# Equalisation time of a precharged bitline pair

Two bitlines at different voltages are both connected to the supply through precharge devices, and an equaliser joins them to each other. The goal is the time at which their voltage difference has shrunk to a prescribed residue. The result is then applied to a column whose equaliser has been removed. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. Each bitline is a single node. Its own wire resistance is set to zero, so one voltage describes the whole line. The voltages $V_1(t)$ and $V_2(t)$ are measured from ground.
2. Each bitline has the same constant capacitance $C$ to ground. There is no capacitance between the two lines.
3. From $t=0$ onwards, each line is connected to a constant supply voltage $V_{DD}$ through the same constant resistance $R_p$, and the two lines are connected to each other through a constant resistance $R_e$.
4. No other current flows into or out of either line: the cells and the sense amplifier are disconnected, and leakage is set to zero.
5. The difference is $D(t)=V_1(t)-V_2(t)$, with $D(0)=D_0>0$. The prescribed residue $d$ satisfies $0<d<D_0$.

Currents are counted positive when they flow into a bitline. The equalisation time $t_{eq}$ is the time at which $D=d$, and $\ln$ is the natural logarithm.

## Step 1: current balance on each line

**Predict.** Two resistors can deliver current to line 1. What is the sign of each current when $V_2<V_1<V_{DD}$?

The supply delivers $(V_{DD}-V_1)/R_p$, which is positive in that case. The equaliser delivers $(V_2-V_1)/R_e$, which is negative: it draws charge from the higher line. By Kirchhoff's current law, the sum of these currents charges the capacitance:

$$C\frac{dV_1}{dt}=\frac{V_{DD}-V_1}{R_p}+\frac{V_2-V_1}{R_e}. \tag{1}$$

Exchanging the labels 1 and 2 gives the balance on the other line:

$$C\frac{dV_2}{dt}=\frac{V_{DD}-V_2}{R_p}+\frac{V_1-V_2}{R_e}. \tag{2}$$

## Step 2: an equation for the difference

**Predict.** Subtract (2) from (1). Does $V_{DD}$ survive? Does the equaliser term cancel, stay as it is, or double?

The supply terms give

$$\frac{V_{DD}-V_1}{R_p}-\frac{V_{DD}-V_2}{R_p}=-\frac{V_1-V_2}{R_p}=-\frac{D}{R_p},$$

so $V_{DD}$ cancels. The equaliser terms give

$$\frac{V_2-V_1}{R_e}-\frac{V_1-V_2}{R_e}=-\frac{2D}{R_e}.$$

The factor 2 arises because the current that leaves line 1 through the equaliser enters line 2. It lowers one voltage and raises the other, and both changes reduce $D$. Together,

$$C\frac{dD}{dt}=-\left(\frac1{R_p}+\frac2{R_e}\right)D. \tag{3}$$

The difference obeys a closed equation: neither the supply voltage nor the mean bitline voltage appears in it.

## Step 3: solve for the difference

Define the decay rate

$$k=\frac1C\left(\frac1{R_p}+\frac2{R_e}\right),$$

so that (3) becomes $dD/dt=-kD$.

**Predict.** What is the time derivative of the product $D(t)\,e^{kt}$?

The product rule gives

$$\frac{d}{dt}\left(D\,e^{kt}\right)=\left(\frac{dD}{dt}+kD\right)e^{kt}=0.$$

The product is therefore constant and equal to its value at $t=0$, which is $D_0$. Hence

$$D(t)=D_0\exp\left[-\frac tC\left(\frac1{R_p}+\frac2{R_e}\right)\right]. \tag{4}$$

Since $k>0$, the difference stays positive and falls steadily towards zero. It therefore passes through the value $d$ once.

## Step 4: turn the decay into a time

**Predict.** Set $D(t_{eq})=d$ and take logarithms. Which ratio must stand inside the logarithm to make the time positive?

From $d=D_0e^{-kt_{eq}}$ it follows that $e^{kt_{eq}}=D_0/d$, and therefore

$$\boxed{\,t_{eq}=\frac{C\,\ln(D_0/d)}{\dfrac1{R_p}+\dfrac2{R_e}}\,} \tag{5}$$

Because $D_0>d$, the logarithm is positive. The units agree as well: the denominator is a conductance, and capacitance divided by conductance is a time.

## Step 5: follow the mean voltage too

Equal bitlines need not be fully precharged bitlines. To separate the two conditions, define the mean shortfall from the supply,

$$S(t)=V_{DD}-\frac{V_1(t)+V_2(t)}2.$$

**Predict.** Add (1) and (2). What happens to the equaliser terms this time?

They cancel, since the equaliser moves charge from one line to the other and leaves the total unchanged. The sum is

$$C\frac{d(V_1+V_2)}{dt}=\frac{2V_{DD}-V_1-V_2}{R_p}=\frac{2S}{R_p}.$$

Because $dS/dt=-\tfrac12\,d(V_1+V_2)/dt$, this becomes

$$\frac{dS}{dt}=-\frac{S}{R_pC},\qquad S(t)=S_0\,e^{-t/(R_pC)}, \tag{6}$$

where $S_0=S(0)$. The solution follows by the same product argument as in Step 3. The individual voltages are then

$$V_1=V_{DD}-S+\frac D2,\qquad V_2=V_{DD}-S-\frac D2. \tag{7}$$

The equaliser speeds up the decay of $D$ but leaves the decay of $S$ unchanged.

## Step 6: remove the equaliser

Removing the equaliser opens the path between the lines, which corresponds to $R_e\to\infty$.

**Predict.** Does the equalisation time become infinite, or does it approach a finite value?

The term $2/R_e$ tends to zero, while $1/R_p$ remains. Equation (5) therefore tends to

$$\boxed{\,t_{eq}^{\infty}=R_pC\,\ln\frac{D_0}{d}\,} \tag{8}$$

The time is finite because both lines are still being pulled to the same supply voltage.

This can be confirmed without taking a limit. With the equaliser absent, (1) and (2) separate. Let $u_i=V_{DD}-V_i$ be the shortfall of line $i$. Each line then obeys

$$\frac{du_i}{dt}=-\frac{u_i}{R_pC},\qquad u_i(t)=u_i(0)\,e^{-t/(R_pC)}.$$

Since $D=V_1-V_2=u_2-u_1$, the difference is

$$D(t)=\left[u_2(0)-u_1(0)\right]e^{-t/(R_pC)}=D_0\,e^{-t/(R_pC)}.$$

Setting this equal to $d$ reproduces (8).

## Step 7: what the removal costs

**Predict.** Suppose the equaliser had $R_e=R_p$. By what factor does its removal lengthen the equalisation time?

Divide (8) by (5). The capacitance and the logarithm cancel:

$$\frac{t_{eq}^{\infty}}{t_{eq}}=R_p\left(\frac1{R_p}+\frac2{R_e}\right)=1+\frac{2R_p}{R_e}. \tag{9}$$

For $R_e=R_p$ the factor is 3. It exceeds 1 for every finite positive $R_e$, so within these premises removing the equaliser lengthens the equalisation at fixed $R_p$, $C$, $D_0$ and $d$.

Step 7 is illustrated by the ratio $t_{eq}/t_{eq}^{\infty}$, the inverse of (9), plotted against $R_e/R_p$ with $R_p$, $C$, $D_0$ and $d$ held fixed. The equalisation time rises with $R_e$, passes one third of its limit at $R_e=R_p$, and levels off at the finite value that holds without an equaliser.

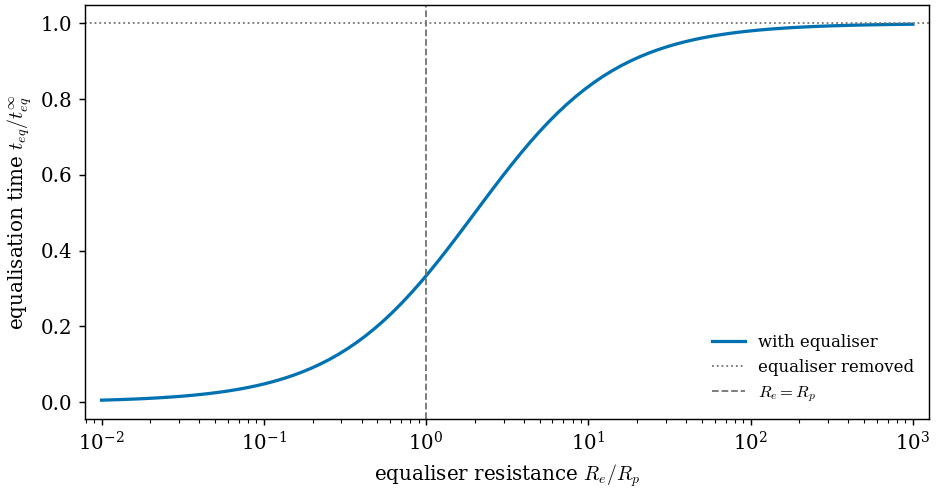

A second consequence concerns the order in which the two conditions are met. For $S_0>0$, equations (4) and (6) give

$$\frac{D(t)}{S(t)}=\frac{D_0}{S_0}\,e^{-2t/(R_eC)}.$$

With an equaliser, the difference shrinks faster than the mean shortfall. Without one, the ratio stays at $D_0/S_0$, and the lines become equal at the same relative rate at which they approach the supply.

**Predict.** Without an equaliser, let line 1 start at $V_{DD}$. Where is it at later times?

Its shortfall starts at zero, so it stays at zero. Line 1 remains at $V_{DD}$, and the difference equals the shortfall of line 2:

$$V_1(t)=V_{DD},\qquad V_2(t)=V_{DD}-D_0\,e^{-t/(R_pC)}. \tag{10}$$

In this case, equalising the pair to a residue $d$ is the same task as restoring the low line to within $d$ of the supply.

## Numerical illustration: a column without an equaliser

Consider a model SRAM column with $R_e$ infinite. Its assumed parameters are a bitline capacitance $C$ of 100 fF and a precharge resistance $R_p$ of 2000 Ω. The supply is at 0.8 V. When precharge begins, line 1 is at the supply voltage and line 2 is 200 mV below it. The prescribed residue is 2 mV.

**Predict.** Which two quantities do you need before you can use (8)?

The first is the time constant:

$R_pC$ = 200 ps.

The second is the logarithm of the voltage ratio:

$\ln(D_0/d)$ = 4.61.

Their product is the equalisation time:

$t_{eq}^{\infty}$ = **921 ps**.

Equation (10) gives the path of the low line:

| Time after precharge begins | $V_2$ in mV | $D$ in mV |
|---|---:|---:|
| 0 | 600 | 200 |
| $R_pC$ | 726 | 73.6 |
| $2R_pC$ | 773 | 27.1 |
| $t_{eq}^{\infty}$ | 798 | 2 |

**Predict.** If the permitted residue is halved, does the time double?

It does not. Replacing $d$ by $d/2$ in (8) adds $R_pC\ln2$, which is 139 ps here. The new equalisation time of this model column is 1060 ps.